# Quantum anomalous Hall criterion in a magnetic topological-insulator film: solution key

**Conventions for all problems.** The film has one Dirac cone on its top surface and one on its bottom surface. Pauli matrices $\sigma_i$ act on spin, and $\tau_i$ act on the surface index with $\tau_z=+1$ for the top. With in-plane wave vector $\mathbf k=(k_x,k_y)$ and $k=|\mathbf k|$, the Hamiltonian is

$$H=\hbar v\,(k_y\sigma_x-k_x\sigma_y)\tau_z+m(k)\,\tau_x+D\,\sigma_z+\delta\,\sigma_z\tau_z,\qquad m(k)=m_0+Bk^2 .$$

Here $v>0$, $B\neq0$, and the hybridisation $m(k)$ couples the surfaces. The exchange energies of the two surfaces are $D_t=D+\delta$ and $D_b=D-\delta$, so that

$$D=\tfrac12(D_t+D_b),\qquad \delta=\tfrac12(D_t-D_b).$$

The temperature is zero and the Fermi energy is zero. The elementary charge is $e>0$, and electrons carry $-e$. For a normalised Bloch state $|u\rangle$,

$$\mathcal A_j=i\langle u|\partial_{k_j}u\rangle,\qquad \Omega=\partial_{k_x}\mathcal A_y-\partial_{k_y}\mathcal A_x,\qquad C=\frac1{2\pi}\int d^2k\sum_{\rm occ}\Omega .$$

The function $\operatorname{sgn}$ is used at nonzero arguments, which means that the film has a gap.

---

## Problem 1. Two Dirac blocks

Let both surfaces have the same exchange energy, $\delta=0$. Show that $H$ splits into two independent $2\times2$ Dirac Hamiltonians, and find their masses.

### Solution

Take the even and odd combinations of the surfaces, $|\pm\rangle=(|t\rangle\pm|b\rangle)/\sqrt2$. They satisfy

$$\tau_x|\pm\rangle=\pm|\pm\rangle,\qquad \tau_z|\pm\rangle=|\mp\rangle .$$

The kinetic term flips the spin through $\sigma_x,\sigma_y$ and flips the parity through $\tau_z$. The other two terms flip neither. Hence $H$ connects $|+\uparrow\rangle$ with $|-\downarrow\rangle$, and $|-\uparrow\rangle$ with $|+\downarrow\rangle$, and has no element between these pairs.

In the first pair the diagonal elements are

$$\langle+\!\uparrow|H|+\!\uparrow\rangle=m+D,\qquad \langle-\!\downarrow|H|-\!\downarrow\rangle=-m-D .$$

In the second pair they are $D-m$ and $m-D$. The off-diagonal element from the second state to the first is the same in both pairs, namely $\hbar v(k_y+ik_x)$.

With Pauli matrices $s_i$ inside each pair, the blocks are therefore

$$h_\pm=\hbar v\,(k_ys_x-k_xs_y)+M_\pm(k)\,s_z,\qquad M_\pm(k)=D\pm(m_0+Bk^2).$$

The first state of each pair has spin up, so $s_z$ is the physical $\sigma_z$ in both blocks. The two blocks have the same kinetic term and differ in their masses.

---

## Problem 2. Chern number from spin polarisation

(a) Show that for a gapped film

$$C=\tfrac12\,[S(\infty)-S(0)],\qquad S(k)=\sum_{\rm occ}\langle\sigma_z\rangle .$$

(b) Relate $C$ to the Hall conductivity defined by $j_x=\sigma_{xy}E_y$.

### Solution

**(a)** Write $\mathbf k=k(\cos\theta,\sin\theta)$. The kinetic term contains $k(\sin\theta\,\sigma_x-\cos\theta\,\sigma_y)$, which is $-k\sigma_y$ turned by the angle $\theta$ about the $z$ axis. The remaining terms commute with $\sigma_z$. Therefore

$$H(k,\theta)=e^{-i\theta\sigma_z/2}\,H(k,0)\,e^{i\theta\sigma_z/2},$$

and local eigenstates can be chosen as $|u(k,\theta)\rangle=e^{-i\theta\sigma_z/2}|u(k,0)\rangle$. In this gauge

$$\mathcal A_\theta=i\langle u|\partial_\theta u\rangle=\tfrac12\langle\sigma_z\rangle,$$

while $\mathcal A_k=i\langle u|\partial_ku\rangle$ does not depend on $\theta$. The curvature in polar coordinates follows from

$$k\,\Omega=\partial_k\mathcal A_\theta-\partial_\theta\mathcal A_k=\tfrac12\,\frac{d\langle\sigma_z\rangle}{dk}.$$

The curvature does not depend on the gauge, so a local gauge suffices. The sum over occupied states is a trace over the occupied space, which also covers degeneracies within that space. Integration gives

$$C=\frac1{2\pi}\int_0^{2\pi}d\theta\int_0^\infty dk\;\tfrac12\frac{dS}{dk}=\tfrac12[S(\infty)-S(0)].$$

**(b)** In a weak, uniform, static electric field, the semiclassical equations of motion are

$$\hbar\dot{\mathbf k}=-e\mathbf E,\qquad \dot{\mathbf r}=\hbar^{-1}\nabla_{\mathbf k}\varepsilon-\dot{\mathbf k}\times\Omega\,\hat{\mathbf z}.$$

The group-velocity term of the filled bands integrates to zero by rotational symmetry. For a field along $y$ the second term gives $\dot x=-\dot k_y\Omega=eE_y\Omega/\hbar$. The current density is

$$j_x=-e\int\frac{d^2k}{(2\pi)^2}\,\frac{eE_y}{\hbar}\sum_{\rm occ}\Omega=-\frac{e^2}{2\pi\hbar}\,C\,E_y ,$$

so that

$$\sigma_{xy}=-C\,\frac{e^2}{h}.$$

A gapped film with $C\neq0$ thus has a quantised Hall conductivity that comes from the exchange terms.

---

## Problem 3. The criterion for equal exchange

Find the Chern number of each block of Problem 1 with its lower band filled. Add the two and state when the film is a quantum anomalous Hall insulator.

### Solution

A block with mass $M(k)=M_0+bk^2$, $b\neq0$, has energies $\pm\sqrt{\hbar^2v^2k^2+M^2}$. In its lower band the spin is antiparallel to the vector $(\hbar vk_y,-\hbar vk_x,M)$, which gives

$$\langle s_z\rangle=-\frac{M(k)}{\sqrt{\hbar^2v^2k^2+M(k)^2}} .$$

This equals $-\operatorname{sgn}M_0$ at $k=0$. For $k\to\infty$ the quadratic mass outgrows the linear kinetic term, and the limit is $-\operatorname{sgn}b$. Problem 2 then yields

$$C_{\rm block}=\tfrac12\,(\operatorname{sgn}M_0-\operatorname{sgn}b).$$

The block $h_+$ has $M_0=D+m_0$ and $b=B$. The block $h_-$ has $M_0=D-m_0$ and $b=-B$. Hence

$$C_+=\tfrac12[\operatorname{sgn}(D+m_0)-\operatorname{sgn}B],\qquad C_-=\tfrac12[\operatorname{sgn}(D-m_0)+\operatorname{sgn}B].$$

The contributions of $B$ cancel in the sum:

$$\boxed{C=\tfrac12\,[\operatorname{sgn}(D+m_0)+\operatorname{sgn}(D-m_0)]}$$

Two cases follow.

- For $|D|>|m_0|$ both signs equal $\operatorname{sgn}D$, and $C=\operatorname{sgn}D$.
- For $|D|<|m_0|$ the signs are opposite, and $C=0$.

With equal exchange on both surfaces, the film is a quantum anomalous Hall insulator when $|D|>|m_0|$. The sign of $B$ decides how $C$ is shared between the blocks. For $|D|<|m_0|$ and $m_0B<0$ the blocks have $C_\pm=\pm\operatorname{sgn}m_0$, which cancel. For $|D|<|m_0|$ and $m_0B>0$ each block has Chern number zero.

---

## Problem 4. Spectrum for unequal exchange

Now let $D_t$ and $D_b$ differ. Find the four energies of $H$ and the condition under which the gap closes.

### Solution

Split the Hamiltonian as $H=X+Y+D\sigma_z$ with

$$X=\hbar v(k_y\sigma_x-k_x\sigma_y)\tau_z,\qquad Y=m\tau_x+\delta\sigma_z\tau_z .$$

The products needed are these:

- $X^2=\hbar^2v^2k^2$.
- $Y^2=m^2+\delta^2\equiv R(k)^2$, since $\tau_x$ and $\sigma_z\tau_z$ anticommute.
- $X$ anticommutes with $\tau_x$, with $\sigma_z\tau_z$ and with $\sigma_z$, hence with $Y+D\sigma_z$.
- $Y$ commutes with $\sigma_z$.

The cross terms between $X$ and the rest cancel in the square:

$$H^2=\hbar^2v^2k^2+(Y+D\sigma_z)^2 .$$

For either spin, $Y$ is a traceless $2\times2$ matrix with eigenvalues $\pm R$. The second term therefore has the eigenvalues $(D+R)^2$ and $(D-R)^2$, each twice.

To fix the signs of the energies at $k\neq0$, let $N=(k_y\sigma_x-k_x\sigma_y)/k$ and $\Gamma=iN\sigma_z\tau_z$. The spin matrix $iN\sigma_z$ is Hermitian and anticommutes with both $N$ and $\sigma_z$. It follows that $\Gamma$ anticommutes with every term of $H$ and commutes with $H^2$. Each twofold level of $H^2$ thus supplies one positive and one negative energy of $H$:

$$E=\pm E_+,\ \pm E_-,\qquad E_\pm(k)=\sqrt{\hbar^2v^2k^2+(D\pm R(k))^2} .$$

By continuity this holds at $k=0$ too. A zero of energy requires $k=0$ and $|D|=R(0)$. Squaring the second condition gives $D^2-\delta^2=m_0^2$, and $D^2-\delta^2=D_tD_b$. The gap closes when

$$\boxed{D_tD_b=m_0^2}$$

---

## Problem 5. The criterion for unequal exchange

(a) Find $C$ for arbitrary $D_t$ and $D_b$ away from the gap closing.

(b) Find $C$ for decoupled surfaces, $m(k)=0$ at all $k$, with nonzero $D_t$ and $D_b$.

### Solution

**(a)** The occupied energies are $-E_+$ and $-E_-$. Since $\partial H/\partial D=\sigma_z$ at fixed $\delta$ and $m$, the Hellmann–Feynman theorem gives the spin polarisation of the occupied space:

$$S(k)=\frac{\partial}{\partial D}(-E_+-E_-)=-\frac{D+R}{E_+}-\frac{D-R}{E_-}.$$

At $k=0$ this is $S(0)=-\operatorname{sgn}(D+R_0)-\operatorname{sgn}(D-R_0)$, where $R_0=\sqrt{m_0^2+\delta^2}$. For $k\to\infty$ the term $R\simeq|B|k^2$ dominates, and $S(\infty)=-1+1=0$. Problem 2 gives

$$C=\tfrac12\,[\operatorname{sgn}(D+R_0)+\operatorname{sgn}(D-R_0)].$$

This is the result of Problem 3 with $|m_0|$ replaced by $R_0$. It is nonzero when $D^2>m_0^2+\delta^2$, or equivalently

$$\boxed{D_tD_b>m_0^2:\ C=\operatorname{sgn}D_t;\qquad D_tD_b<m_0^2:\ C=0}$$

In the first case the product is positive, so $D_t$, $D_b$ and $D$ share one sign. For $D_t=D_b=D$ the condition returns to $|D|>|m_0|$.

A difference between the surfaces acts against the quantum anomalous Hall phase: at fixed mean $D$, the product $D_tD_b=D^2-\delta^2$ falls as $|\delta|$ grows. If the two exchange energies have opposite signs, $D_tD_b<0\le m_0^2$, and $C=0$ for every value of $m_0$.

**(b)** With $m=0$ at all $k$, $R=|\delta|$ is constant. Both fractions in $S(k)$ tend to zero for $k\to\infty$, because $E_\pm$ grows as $\hbar vk$. At $k=0$ the two numbers $D\pm|\delta|$ are $D_t$ and $D_b$ in some order. Therefore

$$\boxed{C=\tfrac12\,(\operatorname{sgn}D_t+\operatorname{sgn}D_b)}$$

Each surface contributes one half with the sign of its own exchange energy. Equal signs add to $\pm1$, and opposite signs cancel.

---

## Problem 6. A Cr/V sandwich between its two coercive fields

A model film has a Cr-doped layer at its top surface and a V-doped layer at its bottom surface. The following premises define the model.

- Each layer has a uniform out-of-plane magnetisation that changes sign at the coercive field of that layer.
- $D_t$ is proportional to the Cr-layer magnetisation and $D_b$ to the V-layer magnetisation, both with positive factors.
- The applied field acts on the electrons through these magnetisations alone.

The parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Coercive field of the Cr layer | 0.2 T |
| Coercive field of the V layer | 0.8 T |
| Saturated $\lvert D_t\rvert$ | 20 meV |
| Saturated $\lvert D_b\rvert$ | 30 meV |
| $m_0$ | 5 meV |
| $B$ | 200 meV nm² |
| $\hbar v$ | 300 meV nm |

The field rises from a large negative value, at which both magnetisations point down.

(a) Find $C$, $\sigma_{xy}$ and the gap in the three saturated configurations.

(b) Show that $C=0$ throughout the interval between the coercive fields, including its ends.

(c) Find the exchange energies at which $C$ changes.

### Solution

**(a)** First locate the minimum of the gap. The energy nearest to zero obeys

$$E_{\min}^2=\hbar^2v^2k^2+(|D|-R)^2,\qquad \frac{dE_{\min}^2}{d(k^2)}=\hbar^2v^2-2(|D|-R)\frac{mB}{R}.$$

Here $m_0$ and $B$ are positive, so $0<m/R\le1$. If $R\ge|D|$, the second term does not lower the derivative. If $R<|D|$, the derivative is at least $\hbar^2v^2-2|D|B$. The assumed parameters satisfy $2|D|B<\hbar^2v^2$ in all three configurations. The energy therefore rises with $k$, and the gap lies at $k=0$:

$$E_g=2\,\bigl||D|-R_0\bigr| .$$

*Parallel magnetisations.* The mean exchange has magnitude $|D|=$ 25 meV, and $R_0=$ 7.07 meV. Since $|D|>R_0$, $C=\operatorname{sgn}D$.

*Antiparallel magnetisations.* Between the coercive fields the Cr layer has reversed and the V layer has not, so $D_t>0$ and $D_b<0$. Now $|D|=$ 5 meV and $R_0=$ 25.5 meV. Since $|D|<R_0$, $C=0$.

| Field range | $D_t$ (meV) | $D_b$ (meV) | $C$ | $\sigma_{xy}$ | $E_g$ (meV) |
|---|---|---|---|---|---|
| below 0.2 T | −20 | −30 | $-1$ | $+e^2/h$ | 35.9 |
| 0.2 T to 0.8 T | +20 | −30 | $0$ | $0$ | 41.0 |
| above 0.8 T | +20 | +30 | $+1$ | $-e^2/h$ | 35.9 |

The middle configuration is an insulator with a finite gap and zero Hall conductivity. Its zero follows from the opposite signs of the two exchange energies.

The mean exchange energy $D$ at which the gap closes, $D=\pm\sqrt{m_0^2+\delta^2}$, is plotted against the half-difference $\delta$ for $m_0=$ 5 meV, together with the three saturated configurations. The two parallel configurations lie above the upper branch, where $C=+1$, and below the lower branch, where $C=-1$. The antiparallel configuration lies between the branches, where $C=0$.

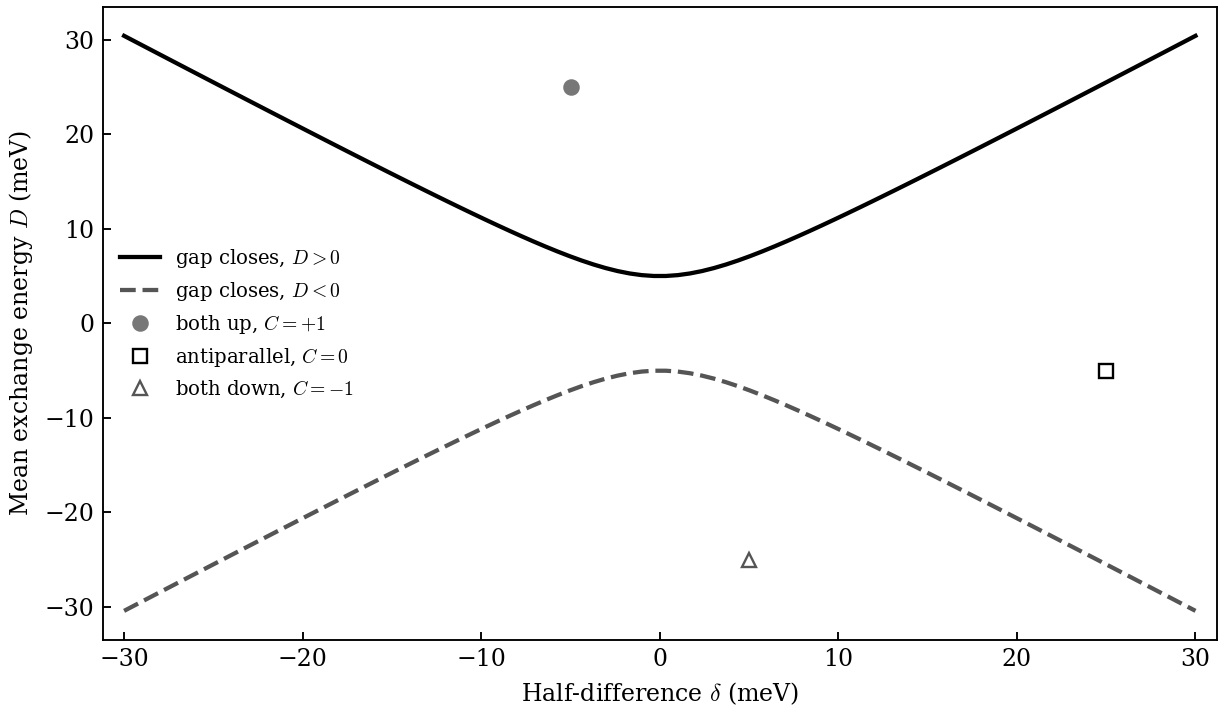

The parallel plateaus require $m_0<\sqrt{D_tD_b}=$ 24.5 meV. This limit is lower than the mean exchange of 25 meV, which would be the limit for equal surfaces.

**(b)** At the coercive field of the Cr layer its magnetisation is zero, so $D_t=0$. Up to the coercive field of the V layer, $D_t\ge0$ and $D_b\le0$, with $D_b=0$ at the upper end. Hence, throughout the closed interval,

$$D_tD_b\le0<m_0^2 ,$$

and Problem 5 gives $C=0$. The argument uses $m_0\neq0$ and the signs of the exchange energies, so it does not depend on their assumed magnitudes.

**(c)** The Chern number changes where $D_tD_b=m_0^2$. Let each layer reverse through a continuous change of its magnetisation while the other layer stays saturated.

*Reversal of the Cr layer.* With $D_b=-$30 meV, the gap closes at

$$D_t=\frac{m_0^2}{D_b},$$

which is −0.833 meV. The step from $C=-1$ to $C=0$ occurs before the Cr magnetisation reaches zero, when a fraction 0.0417 of its saturated magnitude is left.

*Reversal of the V layer.* With $D_t=+$20 meV, the gap closes at $D_b=m_0^2/D_t$, which is +1.25 meV. The step from $C=0$ to $C=+1$ occurs after the V magnetisation has passed zero and has reached a fraction 0.0417 of its saturated magnitude.

On this rising sweep the region with $C=0$ therefore begins below the coercive field of the Cr layer and ends above that of the V layer. Across it, the Hall conductivity goes from $+e^2/h$ through $0$ to $-e^2/h$.